# Minority storage time of an epitaxial Schottky diode

**The claim.** A metal contacts an n layer whose neutral part has thickness $L$. The back of the layer is an n$^+$ region that reflects holes. The stored hole charge per unit area, divided by the forward current density $J$, is

$$\tau_s=\frac{q\,n_i^2L}{N_DJ_s}\qquad (J\gg J_s),$$

for low injection, $L\ll L_p$ and a small ohmic drop across the layer. Here $L_p=\sqrt{D_p\tau_p}$ is the hole diffusion length, with diffusivity $D_p$ and lifetime $\tau_p$.

**On signs and symbols.** The neutral layer runs from $x=0$, the edge of the barrier region, to $x=L$. The metal interface lies at $x=-w$. Current is positive from metal to semiconductor, and $q>0$. $V$ is the forward voltage by which the potential drop over the barrier region is reduced, from $V_{bi}$ to $V_{bi}-V$. Write $V_T=k_BT/q$ and $b=e^{V/V_T}$.

**On $n_i^2/N_D$.** Donors are fully ionized and carriers nondegenerate. Neutrality and mass action give $p_0(N_D+p_0)=n_i^2$ for the equilibrium hole density $p_0$. For $n_i\ll N_D$ this becomes $p_0=n_i^2/N_D$.

**On "stored charge".** Two charges can be meant: the total hole charge $Q=q\int_0^Lp\,dx$, and the excess $\Delta Q=Q-qp_0L$. Both count the neutral layer and leave out the holes in the barrier region. The condition $J\gg J_s$ belongs to $Q$, as the derivations show.

**On $J_s$.** The barrier seen by electrons in the metal is fixed, so their emission into the semiconductor is a constant $J_{ns}$. The opposite emission is proportional to the electron density at the interface, which is $n(0)\,e^{-(V_{bi}-V)/V_T}$. Low injection keeps $n(0)=N_D$, so this emission grows as $b$. The two cancel at $V=0$, hence

$$J_n=J_{ns}(b-1).$$

The hole current will turn out to have the same voltage factor, $J_p=J_{ps}(b-1)$. The saturation density in the claim is that of the whole current: $J=J_s(b-1)$ with $J_s=J_{ns}+J_{ps}$.

## First derivation: the diffusion equation

**On the boundary value $p(0)=p_0b$.** In the barrier region, with electrostatic potential $\varphi$, drift and diffusion of holes combine into one derivative:

$$J_p=-qD_p\left(\frac{dp}{dx}+\frac{p}{V_T}\frac{d\varphi}{dx}\right)=-qD_p\,e^{-\varphi/V_T}\frac{d}{dx}\left(p\,e^{\varphi/V_T}\right).$$

Let the metal hold the interface hole density at its equilibrium value $p_m$, and let no holes recombine in the barrier region, so that $J_p$ is constant there. Integration from $-w$ to $0$ gives

$$p(0)=p_m e^{-(V_{bi}-V)/V_T}-\frac{J_p}{qD_p}\int_{-w}^{0}e^{[\varphi(x)-\varphi(0)]/V_T}dx .$$

At $V=0$ the current vanishes, so $p_me^{-V_{bi}/V_T}=p_0$ and the first term is $p_0b$. For $V<V_{bi}$ the potential rises toward the layer. The exponent in the integral is then nowhere positive, and the integral is at most $w$. The shortfall $p_0b-p(0)$ is therefore at most $J_pw/(qD_p)$. Its size follows once $J_p$ is known.

**On the profile.** In the neutral layer the drift of holes is dropped, which requires a small ohmic drop. The excess density $\Delta p=p-p_0$ obeys

$$D_p\frac{d^2\Delta p}{dx^2}=\frac{\Delta p}{\tau_p},\qquad \Delta p(0)=p_0(b-1),\qquad \left.\frac{d\Delta p}{dx}\right|_{L}=0 .$$

The last condition is the reflecting back. The solution is

$$\Delta p(x)=p_0(b-1)\,\frac{\cosh[(L-x)/L_p]}{\cosh(L/L_p)} .$$

**On the charge.** Integration over the layer gives

$$\Delta Q=q\,p_0(b-1)\,L_p\tanh\frac{L}{L_p}.$$

**On the hole current.** No hole leaves through the back, so in the steady state the hole current entering at $x=0$ replaces what recombines: $J_p=\Delta Q/\tau_p$. This has the factor $(b-1)$ announced above, with

$$J_{ps}=\frac{q\,p_0L_p}{\tau_p}\tanh\frac{L}{L_p}.$$

Since $\tanh y\le y$, also $J_p\le q\,p(0)L/\tau_p$. Inserted in the bound on the boundary value, this gives

$$\frac{p_0b-p(0)}{p(0)}\le\frac{wL}{L_p^2}.$$

For $w\le L$, the condition $L\ll L_p$ thus also secures $p(0)=p_0b$.

**On the ratio.** The factor $(b-1)$ cancels between charge and current:

$$\frac{\Delta Q}{J}=\frac{q\,p_0L_p}{J_s}\tanh\frac{L}{L_p}=\frac{q\,p_0L}{J_s}\left(1-\frac{L^2}{3L_p^2}+\dots\right).$$

For $L\ll L_p$ this is $\tau_s$, at any forward current within low injection and small ohmic drop. Adding the equilibrium charge $qp_0L=\tau_sJ_s$ gives the total:

$$\frac{Q}{J}=\tau_s\left(1+\frac{J_s}{J}\right).$$

For $J\gg J_s$ the two definitions of stored charge agree, and the claim follows.

## Second derivation: counting holes and their residence times

**On the idea.** No density profile is solved for here. The number of holes present equals the rate at which they enter times the mean time they stay.

**On the walk.** Cut the neutral layer into $M$ cells of width $a=L/M$, with cell 1 at the barrier region. A hole hops to each neighbouring cell at rate $k$. From cell 1 it also leaves for the metal at rate $r$. Cell $M$ has no exit through the back. Recombination is absent.

**On the mean residence time.** Let $T_j$ be the mean time until a hole now in cell $j$ leaves for the metal. In an inner cell it waits $1/(2k)$ on average and then moves either way with equal probability:

$$T_j=\frac{1}{2k}+\frac{T_{j-1}+T_{j+1}}{2}
\quad\Longrightarrow\quad k(T_j-T_{j-1})=1+k(T_{j+1}-T_j).$$

The last cell has one way out, so $k(T_M-T_{M-1})=1$. Stepping down from there,

$$k(T_j-T_{j-1})=M-j+1,\qquad j=2,\dots,M.$$

In cell 1 the total rate is $r+k$, so $T_1=(1+kT_2)/(r+k)$, or

$$rT_1=1+k(T_2-T_1)=1+(M-1)=M .$$

Hence $T_1=M/r$. The hopping rate has dropped out: slow hopping makes deep excursions longer, but also rarer.

**On the entry rate.** At equilibrium cell 1 holds $p_0a$ holes per unit area, and $rp_0a$ of them leave per unit time. Detailed balance requires the same rate of entry from the metal. A forward voltage lowers the energy of a hole in the layer by $qV$ relative to the metal. For passages thermalized at temperature $T$, the ratio of entry rate to exit rate then grows by $b$. The entry rate per unit area is

$$g=r\,p_0\,a\,b ,$$

where $r$ is the exit rate at the same voltage, whatever its dependence on $V$.

**On the number present.** Let $S(t)$ be the probability that a hole is still in the layer a time $t$ after entry. In the steady state the number per unit area is $g\int_0^\infty S\,dt=gT_1$. Therefore

$$Q=q\,gT_1=q\,(r\,p_0ab)\frac{M}{r}=q\,p_0L\,b .$$

**On the ratio.** Without recombination as many holes leave as enter, so $J_{ps}=0$ and the electrons carry all the current: $J=J_s(b-1)$ with $J_s=J_{ns}$. Eliminating $b=1+J/J_s$,

$$\frac{Q}{J}=\frac{q\,p_0L}{J_s}\left(1+\frac{J_s}{J}\right)\;\longrightarrow\;\frac{q\,n_i^2L}{N_DJ_s}\qquad(J\gg J_s).$$

## What each route assumes

**Shared by both.** Uniform doping, full ionization, nondegenerate carriers, $n_i\ll N_D$, a steady state, a hole-reflecting back, low injection, and electron emission over a barrier of fixed height.

**Also shared: no hole drift.** The first route drops the drift term, and the second makes the hops to both sides equally likely. The condition behind this follows from the field $E=J/(q\mu_nN_D)$ that drives the electrons, with mobility $\mu_n$ and diffusivity $D_n=\mu_nV_T$. With a reflecting back and no recombination the hole current is zero, so $dp/dx=pE/V_T$ and

$$p(x)=p(0)\,e^{ux/L},\qquad u=\frac{EL}{V_T}=\frac{JL}{qD_nN_D}.$$

The charge is multiplied by $(e^u-1)/u=1+u/2+\dots$. The claim thus needs $u\ll1$, an ohmic drop $EL$ small against $V_T$.

**First route alone.** An interface hole density held at equilibrium, no recombination in the barrier region, a single lifetime $\tau_p$ in the layer, and $L\ll L_p$ with $w\le L$. In return it gives the hole share of the current, $J_p/J=\Delta Q/(\tau_pJ)\to\tau_s/\tau_p$, and, for $w\ll L$, the correction for finite $L_p$.

**Second route alone.** Holes that move independently, no recombination anywhere, and thermalized passages through the barrier region. It needs no diffusion equation, no value of $D_p$ and no fixed hole density at the interface.

## A model of Au on n-Ge

**On the inputs.** Take $T$ = 300 K, $N_D$ = 10¹⁶ cm$^{-3}$, a neutral thickness $L$ = 2 µm and $J$ = 10 A/cm$^2$. The gap of Ge is $E_g$ = 0.66 eV at 300 K (compiled value, Wing 2021). The rest is assumed:

- effective densities of states $N_C$ = 10¹⁹ cm$^{-3}$ and $N_V$ = 5 × 10¹⁸ cm$^{-3}$
- barrier height $\phi_B$ = 0.55 eV and Richardson constant $A^*$ = 100 A cm$^{-2}$ K$^{-2}$
- $\tau_p$ = 1 µs, $D_p$ = 50 cm$^2$/s and $D_n$ = 100 cm$^2$/s.

**On the result.** With $n_i^2=N_CN_Ve^{-E_g/k_BT}$ the equilibrium hole density is $p_0$ = 4.09 × 10¹⁰ cm$^{-3}$. With $J_{ns}=A^*T^2e^{-\phi_B/k_BT}$ and the hole part added, $J_s$ = 0.00519 A/cm$^2$. The model's storage time is

$\tau_s$ = 0.253 ns.

The ratios $Q/J$ and $\Delta Q/J$ merge for $J\gg J_s$, while toward small currents $Q/J$ rises and $\Delta Q/J$ stays at $\tau_s$; at $J=J_s$ the total charge is twice the excess. Both are plotted against the forward current density for the model's layer, with $T$ = 300 K, $N_D$ = 10¹⁶ cm$^{-3}$, $L$ = 2 µm and $\phi_B$ = 0.55 eV held fixed.

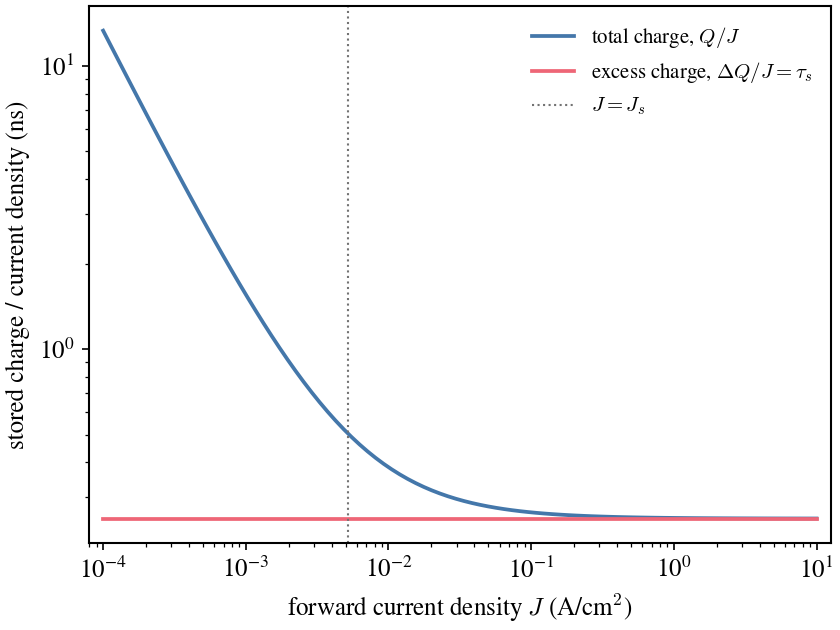

**On the premises.** The small quantities of the derivations have these values in the model, each below 1/100:

| Premise | Small quantity | Value |
|---|---|---|
| $L\ll L_p$ | $L^2/(3L_p^2)$ | 2.67 × 10⁻⁴ |
| $J\gg J_s$ | $J_s/J$ | 5.19 × 10⁻⁴ |
| small ohmic drop | $u/2$ | 0.00624 |
| low injection | $p(0)/N_D$ | 0.00789 |

**On the barrier height.** Where the hole share $\tau_s/\tau_p$ is small, $J_s$ may be replaced by $J_{ns}$, and

$$\tau_s=\frac{qLN_CN_V}{N_DA^*T^2}\,e^{-(E_g-\phi_B)/k_BT}.$$

In the model the hole share is 2.53 × 10⁻⁴. A barrier higher by $k_BT$, here 25.9 meV, lengthens the storage time by the factor $e$: it leaves the stored charge at a given $V$ unchanged and reduces the electron current that accompanies it.